# How the Dirac–Frenkel action of a donor spin responds to a change

## The spin and its action

Model the electron of a phosphorus donor in silicon as a spin 1/2 with an assumed isotropic $g$ factor of 2, coupled to the magnetic field and to nothing else. In a static field $B$ along $z$,

$$H=\tfrac12\hbar\omega_0\sigma_z,\qquad \omega_0=\frac{g\mu_B B}{\hbar},$$

with $\mu_B>0$ and Pauli matrices $\boldsymbol\sigma$. The vector $\mathbf m=\langle\boldsymbol\sigma\rangle$ obeys the Larmor equation $\dot{\mathbf m}=(g\mu_B/\hbar)\,\mathbf B\times\mathbf m$.

For any smooth path $\Psi(t)$ on $0\le t\le T$, the Dirac–Frenkel action is

$$A[\Psi]=\int_0^T\langle\Psi|D\Psi\rangle\,dt,\qquad D=i\hbar\,\partial_t-H. \tag{1}$$

The question is how $A$ responds, in sign and size, when one condition of the precession is changed.

## The first variation

**Predict.** Replace $\Psi$ by $\Psi+\delta\Psi$. Can $D$ be moved from $\delta\Psi$ onto $\Psi$ without leaving anything behind?

The first-order change is $\int_0^T(\langle\delta\Psi|D\Psi\rangle+\langle\Psi|D\,\delta\Psi\rangle)\,dt$. A Hermitian $H$, time dependent or not, moves across freely. The time derivative needs an integration by parts, which leaves a boundary term:

$$\delta A=2\,\mathrm{Re}\int_0^T\langle\delta\Psi|D\Psi\rangle\,dt+i\hbar\,\langle\Psi|\delta\Psi\rangle\Big|_0^T. \tag{2}$$

Fix both ends, $\delta\Psi(0)=\delta\Psi(T)=0$, and the boundary term vanishes. Choose $\delta\Psi=\eta(t)\,D\Psi$, with $\eta$ small, positive inside the interval and zero at its ends. Then $\delta A=2\int_0^T\eta\,\|D\Psi\|^2dt$, so stationarity requires $D\Psi=0$, the Schrödinger equation. Conversely, a solution is stationary by (2), and it has $A=0$ by (1).

The Schrödinger equation is of first order in time, so the initial state already determines the final one. If we vary about a solution, keep its initial state and let the final state move, then

$$\delta A=i\hbar\,\langle\Psi(T)|\delta\Psi(T)\rangle. \tag{3}$$

## The reference path

For the reference path and for changes 1 and 3, use normalised paths of the following form in the $\sigma_z$ basis, with no further overall phase:

$$\Psi=\begin{pmatrix}\cos(\theta/2)\,e^{-i\phi/2}\\ \sin(\theta/2)\,e^{i\phi/2}\end{pmatrix}.$$

Then $i\hbar\langle\Psi|\dot\Psi\rangle=\tfrac12\hbar\dot\phi\cos\theta$ and $\langle H\rangle=\tfrac12\hbar\omega_0\cos\theta$, so

$$A=\frac{\hbar}{2}\int_0^T(\dot\phi-\omega_0)\cos\theta\,dt. \tag{4}$$

The reference solution is $\theta=\theta_0$, $\phi=\omega_0t$. Take $\theta_0=\pi/3$ and a field of 0.1 tesla, for which the model spin precesses at 2.80 GHz. The window covers 10.25 turns, so $T$ is 3.66 ns. In changes 1 to 3 the path changes while the $H$ in (1) stays fixed.

## Change 1: a path from a stronger field

Use the path that the spin would follow in the field $B+\delta B$, with $\delta B$ equal to 0.0001 tesla. Define $\delta\omega=g\mu_B\,\delta B/\hbar$.

**Predict.** Is the change in $A$ of first or second order in $\delta B$, and what is its sign?

*Reasoning.* The spin runs ahead and misses the old final state, so (3) allows a first-order change. With $\delta\Psi=-\tfrac i2\,\delta\omega\,t\,\sigma_z\Psi$, the boundary term is

$$\delta A=\tfrac12\hbar\,\delta\omega\,T\cos\theta_0 .$$

It is positive for $\delta B>0$ and $\theta_0<\pi/2$.

*Calculation.* Insert $\dot\phi=\omega_0+\delta\omega$ in (4). The integrand is constant, and the integral equals the boundary term with no higher-order correction. The spin ends 0.0644 rad ahead, and $A/\hbar$ is 0.0161.

**Predict** each row before reading its value.

| Further change | Reason | $A/\hbar$ |
|---|---|---|
| Reverse $\delta B$ | the spin lags | −0.0161 |
| Double $T$ | the lead doubles | 0.0322 |
| Double $B$ at fixed $\delta B$ and $T$ | the lead is unchanged | 0.0161 |
| Set $\theta_0=\pi/2$ | $m_z$ vanishes | 0 |
| Set $\theta_0=2\pi/3$ | $m_z$ is reversed | −0.0161 |

## Change 2: the extra field points along x

Let $\Psi'$ start from $\Psi(0)$ and solve the Schrödinger equation for $H+V$. Then $D\Psi'=V\Psi'$, so

$$A[\Psi']=\int_0^T\langle\Psi'|V|\Psi'\rangle\,dt. \tag{5}$$

Comparison with (3) at first order shows that the boundary term equals $\int_0^T\langle\Psi|V|\Psi\rangle\,dt$ along the reference path. Now take $V=\tfrac12\hbar\,\delta\omega\,\sigma_x$, with the same $\delta B$ as before.

**Predict.** Is the effect larger or smaller than in change 1?

*Reasoning.* The perturbation samples $m_x=\sin\theta_0\cos\omega_0t$. Whole turns cancel, and the last quarter turn leaves a positive remainder:

$$\delta A=\frac{\hbar}{2}\,\frac{\delta B}{B}\sin\theta_0\sin\omega_0T .$$

This predicts 4.33 × 10⁻⁴ for $A/\hbar$, smaller than in change 1 by a factor of 37.2.

*Calculation.* The total field is tilted by $\beta=\arctan(\delta B/B)$, and the spin precesses about it at $\omega'=\sqrt{\omega_0^2+\delta\omega^2}$. Splitting $\mathbf m$ into parts along and across that field gives

$$m_x=\cos(\theta_0-\beta)\sin\beta+\sin(\theta_0-\beta)\cos\beta\,\cos\omega't .$$

Equation (5) becomes

$$A=\frac{\hbar\,\delta\omega}{2}\left[T\cos(\theta_0-\beta)\sin\beta+\sin(\theta_0-\beta)\cos\beta\,\frac{\sin\omega'T}{\omega'}\right].$$

Thus $A/\hbar$ is 4.49 × 10⁻⁴, which is 3.7 % above the prediction. The excess comes mostly from the first term, whose contribution is of second order in $\delta B$ and grows with $T$.

The comparison of the exact action with the first-order prediction extends to other values of $\delta B$ in the plot, with $B$ fixed at 0.1 tesla, $\theta_0=\pi/3$ and a window of 10.25 turns. For a weak extra field along $x$ the action follows the prediction, parallel to the line of change 1 and a factor of about 37 below it. Near $\delta B=B\tan\theta_0/(\omega_0T)$, or 0.0027 tesla, the first term overtakes the prediction, and the exact curve bends up towards quadratic growth although $\delta B$ is still much smaller than $B$.

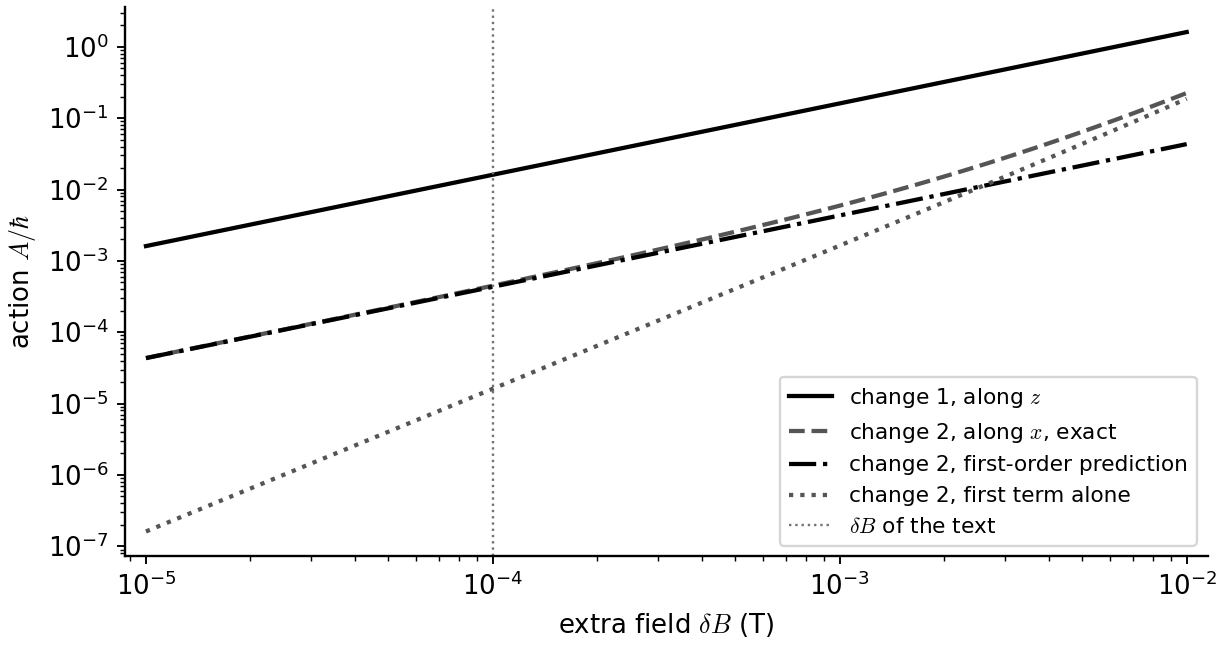

## Change 3: a detour with both ends fixed

With $u=2\pi t/T$ and $s=\pm1$, take

$$\theta=\theta_0+\epsilon\sin u,\qquad \phi=\omega_0t+s\,\epsilon\,(1-\cos u).$$

This path leaves the reference solution and rejoins it at $T$. The sign $s$ sets the sense of the detour.

**Predict.** Does leaving the solution have to raise the action?

*Reasoning.* Both terms of (2) vanish, so there is no effect of first order in $\epsilon$. For $s=+1$ the spin runs fast while $\cos\theta$ is reduced and slow while it is increased, so (4) should be negative. Expanding $\cos\theta$ to first order in $\epsilon$ gives

$$A\simeq-\tfrac{\pi}{2}\,\hbar\,s\,\epsilon^2\sin\theta_0 .$$

*Calculation.* Use $\int_0^{2\pi}\sin u\,\sin(\epsilon\sin u)\,du=2\pi J_1(\epsilon)$, where $J_1$ is the Bessel function of order one. The corresponding integral with $\cos(\epsilon\sin u)$ vanishes by symmetry. Hence

$$A=\frac{\hbar s\epsilon}{2}\int_0^{2\pi}\sin u\,\cos(\theta_0+\epsilon\sin u)\,du=-\pi\hbar\,s\,\epsilon\,J_1(\epsilon)\sin\theta_0 .$$

For $\epsilon$ equal to 0.1 and $s=+1$, $A/\hbar$ is −0.01359, against the predicted −0.01360. For $s=-1$ it is 0.01359.

Paths arbitrarily close to the solution, with the same end points, therefore give actions of both signs. The solution is a saddle point of $A$, neither a minimum nor a maximum.

## Change 4: the Hamiltonian changes with the path

Put $H+\lambda_aV_a(t)+\lambda_bV_b(t)$ into (1), and evaluate $A$ on the solution for that Hamiltonian, keeping the initial state. Write $\partial_j=\partial/\partial\lambda_j$ for $j=a,b$, and $Q_j=\int_0^T\langle V_j\rangle\,dt$.

**Predict.** What happens to $A$ now?

It stays zero, because the path is again a solution. The explicit change of the Hamiltonian contributes $-Q_j$ to $\partial_jA$, and the boundary term (3) must cancel it:

$$Q_j=i\hbar\,\langle\Psi(T)|\partial_j\Psi(T)\rangle. \tag{6}$$

Without the boundary term we would have $Q_j=-\partial_jA$, and equality of mixed derivatives would force $\partial_aQ_b=\partial_bQ_a$. A later perturbation would then affect an earlier expectation value as strongly as the reverse. This is the causality paradox. Differentiating (6) gives instead

$$\partial_aQ_b-\partial_bQ_a=-2\hbar\,\mathrm{Im}\,\langle\partial_a\Psi(T)|\partial_b\Psi(T)\rangle. \tag{7}$$

Take two field pulses along $x$, in the short-pulse limit $V_j=\tfrac12\hbar\,\sigma_x\,\delta(t-t_j)$, with $0<t_a<t_b<T$ and $\tau=t_b-t_a$. Each rotates the spin by $\lambda_j$ about $x$, and $Q_j=\tfrac12\hbar\,m_x(t_j)$.

**Predict** both derivatives at $\lambda_a=\lambda_b=0$.

*Reasoning.* The later pulse cannot alter the earlier spin, so $\partial_bQ_a=0$. The earlier pulse adds $-\lambda_a\cos\theta_0$ to $m_y$, and precession turns this into a change $\lambda_a\cos\theta_0\sin\omega_0\tau$ of $m_x(t_b)$. So

$$\partial_aQ_b=\tfrac12\hbar\cos\theta_0\sin\omega_0\tau .$$

*Calculation.* With $U(t)=e^{-iHt/\hbar}$, we have $\partial_j\Psi(T)=-\tfrac i2U(T)\,\sigma_x(t_j)\Psi(0)$, where

$$\sigma_x(t)=U^\dagger(t)\,\sigma_xU(t)=\sigma_x\cos\omega_0t-\sigma_y\sin\omega_0t .$$

Multiplying the Pauli matrices gives

$$\langle\partial_a\Psi(T)|\partial_b\Psi(T)\rangle=\tfrac14\left(\cos\omega_0\tau-i\cos\theta_0\sin\omega_0\tau\right).$$

The right side of (7) is therefore $\tfrac12\hbar\cos\theta_0\sin\omega_0\tau$, as predicted. For a delay of a quarter turn, 0.0893 ns, the response $\partial_aQ_b$ is $\hbar/4$ while $\partial_bQ_a$ is zero. The boundary term supplies the whole difference between the two.